\section*{Cumulants and skewness of the threshold voltage from Poisson dopants}

A transistor channel contains a random number of dopants at random positions. If each dopant adds its own shift to the threshold voltage, every cumulant of the threshold distribution follows from a single integral. This guide derives that integral, applies it to a uniformly doped bulk depletion layer, and obtains the skewness
\begin{equation}
|\gamma| = \frac{3\sqrt{3}}{4\sqrt{M}} ,
\label{eq:goal}
\end{equation}
where $M$ is the mean number of dopants in the depletion layer. At each ``Predict'' prompt, cover the lines below it and write down your own answer first.

\section*{1. Premises and conventions}

Take an n-channel transistor on a p-type body. The depth $x$ is measured from the oxide interface into the semiconductor, $q>0$ is the elementary charge, and an ionised acceptor carries the charge $-q$.

\textbf{Premise 1 (Poisson dopants).} The number $K$ of dopants in the region considered is a Poisson variable with finite mean
\begin{equation}
M=\int N(\mathbf r)\,d^3r ,
\end{equation}
where $N(\mathbf r)$ is the mean dopant density. Given $K$, the positions are independent, each with probability density $N(\mathbf r)/M$.

\textbf{Premise 2 (additive shifts).} A dopant at $\mathbf r$ shifts the threshold by $g(\mathbf r)$, a bounded function, and shifts add:
\begin{equation}
V_T = V_0 + S, \qquad S=\sum_{i=1}^{K} g(\mathbf r_i).
\label{eq:sum}
\end{equation}
The constant $V_0$ is the same for all devices.

\textbf{Convention.} The cumulants $\kappa_n$ of $S$ are defined by
\begin{equation}
\ln \left\langle e^{tS}\right\rangle = \sum_{n=1}^{\infty}\kappa_n\frac{t^n}{n!},
\label{eq:defcum}
\end{equation}
and the skewness is $\gamma=\kappa_3/\kappa_2^{3/2}$. Angle brackets denote the average over devices, and $t$ has the unit of an inverse voltage.

To see what $\kappa_2$ and $\kappa_3$ mean, subtract the mean of $S$. This changes the logarithm by a term linear in $t$, so it affects $\kappa_1$ alone. With central moments $\mu_2$ and $\mu_3$,
\begin{equation}
\ln\left(1+\frac{\mu_2t^2}{2}+\frac{\mu_3t^3}{6}+O(t^4)\right)
=\frac{\mu_2t^2}{2}+\frac{\mu_3t^3}{6}+O(t^4).
\end{equation}
Hence $\kappa_2=\mu_2$ is the variance and $\kappa_3=\mu_3$ is the third central moment. By the same argument, the constant $V_0$ changes the first cumulant of $V_T$ and leaves all higher ones equal to those of $S$.

\section*{2. From Poisson statistics to cumulants}

\textbf{Predict.} Suppose that $K$ is known. What is the average of $e^{tS}$?

The exponential of a sum is a product, and the positions are independent. The average therefore factorises into $K$ equal factors:
\begin{equation}
\left\langle e^{tS}\right\rangle_K=\varphi(t)^K,
\qquad
\varphi(t)=\frac1M\int N(\mathbf r)\,e^{t g(\mathbf r)}\,d^3r .
\end{equation}

Now average over $K$ with the Poisson probabilities $e^{-M}M^K/K!$. The sum is an exponential series:
\begin{equation}
\left\langle e^{tS}\right\rangle
=\sum_{K=0}^{\infty}e^{-M}\frac{M^K}{K!}\,\varphi(t)^K
=e^{M[\varphi(t)-1]} .
\end{equation}
Insert $\varphi$, write $M$ as the integral of $N$, and take the logarithm:
\begin{equation}
\ln\left\langle e^{tS}\right\rangle
=\int N(\mathbf r)\left[e^{t g(\mathbf r)}-1\right]d^3r .
\label{eq:cgf}
\end{equation}

\textbf{Predict.} Which operation on (\ref{eq:cgf}) isolates $\kappa_n$?

By (\ref{eq:defcum}), it is the $n$-th derivative at $t=0$. The derivative may be taken inside the integral: if $|g|\le G$ and $|t|\le t_0$, the differentiated integrand is bounded by $N G^n e^{t_0G}$, whose integral $M G^n e^{t_0G}$ is finite. Each derivative brings down one factor $g$, so that
\begin{equation}
\boxed{\;\kappa_n=\int N(\mathbf r)\,g(\mathbf r)^n\,d^3r\;}
\label{eq:campbell}
\end{equation}
for $n\ge1$. No assumption about the shape of $N$ or $g$ entered beyond finite $M$ and bounded $g$.

A quick use of the result: set $g=1$ everywhere. Then $S=K$, and all cumulants of a Poisson count equal $M$. In particular,
\begin{equation}
\langle (K-M)^2\rangle=M,\qquad \langle (K-M)^3\rangle=M .
\label{eq:count}
\end{equation}

\section*{3. The shift caused by one dopant}

The next task is to find $g$ for a bulk depletion layer with uniform mean acceptor density $N$. The following premises define the electrostatic model.

\begin{itemize}
\item The charge of each dopant is spread over the gate area $A$, so the problem is one-dimensional.
\item Acceptors are fully ionised down to the depletion edge $w$, mobile charge is absent there, and the body beyond $w$ is neutral and at zero potential.
\item Threshold is reached at a fixed surface potential $\psi_s$, with no inversion charge counted. The flat-band voltage $V_{FB}$ and the oxide capacitance per area $C_{ox}$ are fixed.
\item The function $g$ is the first-order response to an added dopant, evaluated at the mean doping. The depletion depth at mean doping is $W$.
\end{itemize}

Let $\rho(y)$ be the acceptor density at depth $y$, and $\varepsilon$ the permittivity of the semiconductor. Poisson's equation reads $\psi''=q\rho/\varepsilon$, with $\psi(w)=\psi'(w)=0$. Multiply by $y$ and integrate by parts:
\begin{equation}
\frac{q}{\varepsilon}\int_0^w y\rho(y)\,dy
=\left[y\psi'\right]_0^w-\int_0^w\psi'\,dy
=\psi(0)=\psi_s .
\label{eq:psi}
\end{equation}
The gate voltage at threshold is the sum of flat-band voltage, surface potential and oxide voltage:
\begin{equation}
V_T=V_{FB}+\psi_s+\frac{q}{C_{ox}}\int_0^w\rho(y)\,dy .
\label{eq:vt}
\end{equation}

Add a thin sheet of $s$ acceptors per area at depth $x<W$, with $s$ small enough that the sheet stays inside the depletion layer.

\textbf{Predict.} The surface potential is held fixed. Does the depletion edge move outward, move inward or stay where it is?

Apply (\ref{eq:psi}) with and without the sheet and equate the two results:
\begin{equation}
\frac{N w^2}{2}+s x=\frac{N W^2}{2}
\quad\Longrightarrow\quad
w=\sqrt{W^2-\frac{2sx}{N}} .
\end{equation}
For $x>0$ the edge moves inward. The added sheet thus uncovers fewer acceptors at the edge, and this offsets part of its own charge. The number of ionised acceptors per area is $Nw+s$, and its response to the sheet is
\begin{equation}
\left.\frac{d}{ds}\left(Nw+s\right)\right|_{s=0}
=1-\frac{x}{W}.
\end{equation}

One dopant corresponds to $s=1/A$. By (\ref{eq:vt}), its first-order shift is
\begin{equation}
g(x)=g_0\left(1-\frac{x}{W}\right),
\qquad g_0=\frac{q}{C_{ox}A},
\qquad 0\le x\le W .
\label{eq:g}
\end{equation}
A dopant at the interface gives the full shift $g_0$, and one at the depletion edge gives none. A sheet added at $x>W$ lies in the neutral body, where mobile holes compensate it. It changes neither $w$ nor the depletion charge, so $g=0$ there. The depletion volume $AW$ therefore contains every dopant that contributes to $S$, and $M=NAW$.

The constant in (\ref{eq:sum}) is now fixed as well. Linearising about mean doping gives $V_0=\bar V-\int N g\,d^3r$, where $\bar V$ is the threshold at mean doping. The mean of $V_T$ is then $\bar V$.

\section*{4. Cumulants and skewness of the depletion layer}

\textbf{Predict.} Insert (\ref{eq:g}) into (\ref{eq:campbell}). How does $\kappa_n$ depend on $n$?

With $v=1-x/W$, so that $dx=-W\,dv$,
\begin{equation}
\kappa_n=NA\int_0^W g_0^n\left(1-\frac{x}{W}\right)^n dx
=NAW\,g_0^n\int_0^1v^n\,dv
=\frac{M g_0^n}{n+1}.
\label{eq:kn}
\end{equation}
The variance and the third central moment are
\begin{equation}
\kappa_2=\frac{M g_0^2}{3},\qquad \kappa_3=\frac{M g_0^3}{4}.
\label{eq:k23}
\end{equation}
Their ratio gives
\begin{equation}
\gamma=\frac{M g_0^3/4}{\left(M g_0^2/3\right)^{3/2}}
=\frac{3^{3/2}}{4}\,\frac{1}{\sqrt M}
=\frac{3\sqrt3}{4\sqrt M}.
\label{eq:skew}
\end{equation}
The shift $g_0$ cancels. Within the model, the oxide capacitance does not affect the skewness, gate area and doping affect it through $M$ alone, and a fourfold $M$ halves it.

For a p-channel transistor on an n-type body, all charges and potentials change sign. The shift $g$ becomes negative, $\kappa_3$ changes sign and $\kappa_2$ does not. The skewness is then $-3\sqrt3/(4\sqrt M)$, and both cases together give (\ref{eq:goal}).

\section*{5. Where the asymmetry comes from}

\textbf{Predict.} If every device had exactly the same number of dopants, would the threshold distribution still be skewed?

Write $S=g_0\sum_i v_i$ with $v_i=1-x_i/W$. Uniform doping makes each $v_i$ uniform on $(0,1)$, with mean $1/2$, variance $1/12$ and zero third central moment. Separate the fluctuation of the count from that of the positions:
\begin{equation}
\frac{S-\langle S\rangle}{g_0}=\frac{K-M}{2}+R,
\qquad R=\sum_{i=1}^{K}\left(v_i-\frac12\right).
\end{equation}
At given $K$, independence and symmetry give $\langle R\rangle_K=0$, $\langle R^2\rangle_K=K/12$ and $\langle R^3\rangle_K=0$. A fixed count therefore gives zero skewness.

For a Poisson count, expand the cube and use these averages:
\begin{equation}
\frac{\kappa_3}{g_0^3}
=\frac{\langle(K-M)^3\rangle}{8}
+\frac{3}{2}\,\frac{\langle(K-M)K\rangle}{12}
=\frac M8+\frac M8=\frac M4 .
\label{eq:split}
\end{equation}
Here (\ref{eq:count}) supplies the first average, and $\langle(K-M)K\rangle=\langle(K-M)^2\rangle=M$ supplies the second. The result agrees with (\ref{eq:k23}) and shows two equal contributions. One half comes from the third central moment of the count. The other half arises because devices with more dopants also have a larger variance from dopant positions.

\section*{6. Numerical illustration: a scaled bulk channel}

Consider a model n-channel transistor with $M=20$ depletion dopants on average. The skewness needs no further input. To express the spread in volts, assume a doping of 2 × 10¹⁸ cm$^{-3}$, a threshold surface potential of 1.0 V, a relative permittivity of 12 for the semiconductor, and an oxide of thickness 1.2 nm and relative permittivity 4. These are assumed model parameters.

Equation (\ref{eq:psi}) at mean doping gives the depletion depth, and the mean count then fixes the gate area:
\begin{equation}
W=\sqrt{\frac{2\varepsilon\psi_s}{qN}},\qquad A=\frac{M}{NW}.
\end{equation}
The values are $W=25.8$ nm and $A=388$ nm$^2$. With $C_{ox}$ equal to the oxide permittivity divided by its thickness, a dopant at the interface shifts the threshold by $g_0=14.0$ mV.

\textbf{Predict.} Before reading on, compute $\kappa_2/g_0^2$ and $\kappa_3/g_0^3$ from (\ref{eq:k23}).

They are 6.67 and 5. The standard deviation of the threshold is
\begin{equation}
\sigma=g_0\sqrt{\frac M3}=36.1\ \mathrm{mV},
\end{equation}
and the skewness is
\begin{equation}
\gamma=\frac{3\sqrt3}{4\sqrt{20}}=0.290 .
\end{equation}
The positive sign means that the third central moment of this n-channel model's threshold is positive.

Compared with a Gaussian of the same mean and variance, the threshold distribution of the model has a heavier upper tail and a lighter lower tail. The two probability densities are plotted on a logarithmic scale against the deviation $V_T-\bar V$, with $M=20$ and $g_0=14.0$ mV held fixed; the model's density is the Fourier inversion of (\ref{eq:cgf}) with the shift (\ref{eq:g}).

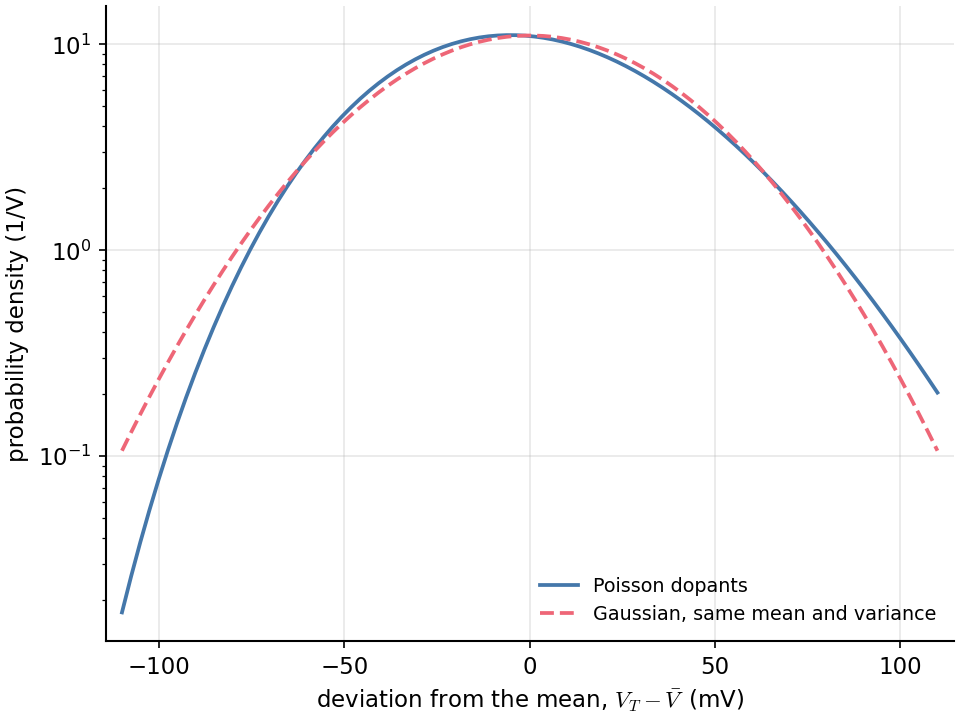

